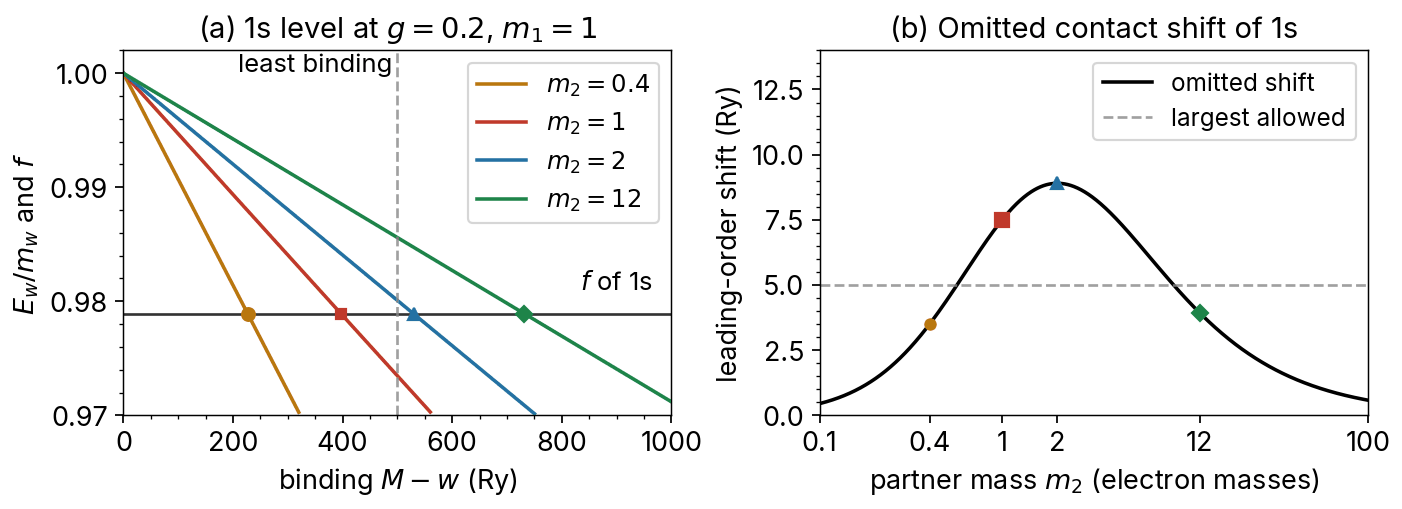

Hi Nilufar,

Use $m_2 = 12$ electron masses for your benchmark of two spinless charges. Of the four candidates, it is the only one that meets both your requirements: a 1s binding of at least 500 Ry, and no more than 5 Ry from the contact repulsion that our equation leaves out.

In (a), each marker shows where a candidate's line reaches the level condition $f$, and the binding is read straight below it. Two markers lie to the right of the dashed line, blue and green. Panel (b) decides between them: find the same two markers and see which is under the dashed limit. For the green one, dividing its height in (b) by its binding in (a) gives an omission of about half a percent.

If 12 is awkward, you have some room. The black curve is under the limit at both ends, but the light end binds too weakly. On the heavy side you can come down to about $m_2 = 9$, where the curve meets the limit. I'd stay at 12 for the margin.

The heavier partner gives both the deeper level and the smaller omission for a simple reason. The shift scales as $\mu^2/M$, with $\mu$ the reduced mass and $M$ the total mass. Adding mass to a light partner raises $\mu$ quickly, pulling the pair together and strengthening the contact effect. Once the partner is heavy, $\mu$ levels off near $m_1$ while $M$ keeps growing, so the shift falls. The binding keeps its gain, because it follows $\mu$ closely.

Two conditions apply. These numbers hold for coupling $g = 0.2$ and $m_1 = 1$, so changing either means redoing the choice. And the 5 Ry limit covers only the contact term, estimated at leading order. Spin, radiative corrections and higher recoil terms are also absent, so use this to test a solver of the same equation, not to predict a real atom.

Best,
Mateus